**Problem.** A molten Sn-Bi sphere of radius $R=$ 100 µm touches a flat silver pad at $t=0$. I model the melt with assumed values: surface tension $\gamma=$ 0.4 N/m, density $\rho=$ 8500 kg/m³ and viscosity $\mu=$ 0.002 Pa s. The pad is rigid, isothermal, non-reacting and completely wetted (contact angle zero). Gravity is left out.

Find

1. the early spreading law for the wetted radius $r(t)$,
2. $r$ and the front speed at $t=$ 5 µs,
3. the time to reach $r=R/2$ and the duration scale of the spreading.

**Solution.**

*Driving pressure.* At distance $r$ from the axis, the gap between sphere and pad is

$$h=R-\sqrt{R^2-r^2}\simeq\frac{r^2}{2R}\qquad(r^2\ll R^2).$$

I stop using the law at $r=R/2$, where the quadratic form lies 6.7 % below the sphere's gap.

The meniscus bridges this narrow gap tangent to both surfaces, so its radius of curvature is about $h/2$. It is concave towards the gas, and the liquid behind it sits below ambient pressure by

$$\Delta p\simeq\frac{2\gamma}{h}=\frac{4\gamma R}{r^2}.$$

This suction pulls the front outwards. I drop two smaller terms: $\gamma/r$ from the curvature around the axis, and $2\gamma/R$ from the pressure inside the sphere. Their ratios to $\Delta p$ are $r/(4R)$ and $r^2/(2R^2)$, each at most $1/8$ for $r\le R/2$.

*Inertial balance.* I set the inertial stress proportional to the suction:

$$\rho\left(\frac{dr}{dt}\right)^2=k\,\frac{\gamma R}{r^2}.$$

The constant $k$ absorbs the factor 4 and the unknown shape of the flow. I assume $k=$ 1. Taking the outward root and integrating from $r(0)=0$,

$$\int_0^r r'\,dr'=\sqrt{\frac{k\gamma R}{\rho}}\;t
\quad\Rightarrow\quad
r=C\left(\frac{\gamma R}{\rho}\right)^{1/4}t^{1/2},\qquad C=(4k)^{1/4}.$$

Here $C=$ 1.41. A fourfold change in $k$ changes $C$ by a factor $\sqrt2$.

*Numbers at the given time.* The group $\gamma R/\rho$ has units (N/m)(m)/(kg/m³) = m⁴/s², and its square root is

$$\sqrt{\gamma R/\rho}=6.86 × 10⁻⁵\ \text{m}^2/\text{s}.$$

At $t=$ 5 µs this gives

$$r=C\sqrt{6.86 × 10⁻⁵\ \text{m}^2/\text{s}\times 5.00 × 10⁻⁶\ \text{s}}=26.2\ \text{µm},$$

$$\frac{dr}{dt}=\frac{r}{2t}=2.62\ \text{m/s}.$$

The radius is below $R/2$, as required.

*Viscosity check.* With $v=dr/dt$, I compare $\rho v^2$ with the viscous stress scale $\mu v/h$:

$$\mathrm{Re}=\frac{\rho v h}{\mu}=\frac{r}{2\mu}\sqrt{\frac{k\rho\gamma}{R}}.$$

At the time above, $\mathrm{Re}=$ 38, so the inertial scale is the larger one. The ratio falls to 1 at $r_v=$ 0.69 µm. Starting the integral at $r_v$ instead of zero adds $r_v^2$ to $r^2$, which is a fraction 6.9 × 10⁻⁴ of $r^2$ at this time.

*Duration.* Define

$$\tau=\sqrt{\frac{\rho R^3}{\gamma}}=146\ \text{µs}.$$

Setting $r=R/2$ in the law gives

$$t_{1/2}=\frac{\tau}{8\sqrt{k}}=18.2\ \text{µs}.$$

Extrapolating to $r=R$ gives $\tau/(2\sqrt{k})=$ 72.9 µs. This lies outside $r^2\ll R^2$, so I use it only to set the scale: the inertial stage lasts a time of order $\tau$, which grows as $R^{3/2}$.

Setting $r=R/2$ in the law corresponds to the right-hand edge of the plot, which shows the time to reach each wetted radius for $k=1/4$, 1 and 4, with $R=$ 100 µm, $\gamma=$ 0.4 N/m and $\rho=$ 8500 kg/m³ held fixed. The curves steepen as the front slows down. A fourfold larger $k$ halves the time to any radius, but at the given time it raises the radius only by a factor $\sqrt2$.

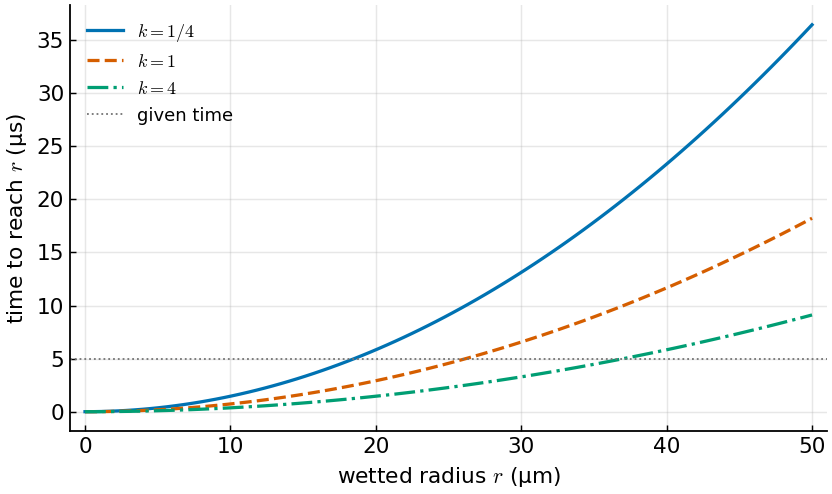

**Answer.** For this model melt, $r=C(\gamma R/\rho)^{1/4}t^{1/2}$ with $C=$ 1.41. The wetted radius is 26.2 µm at 5 µs and reaches $R/2$ at 18.2 µs, and the duration scale is $\tau=$ 146 µs.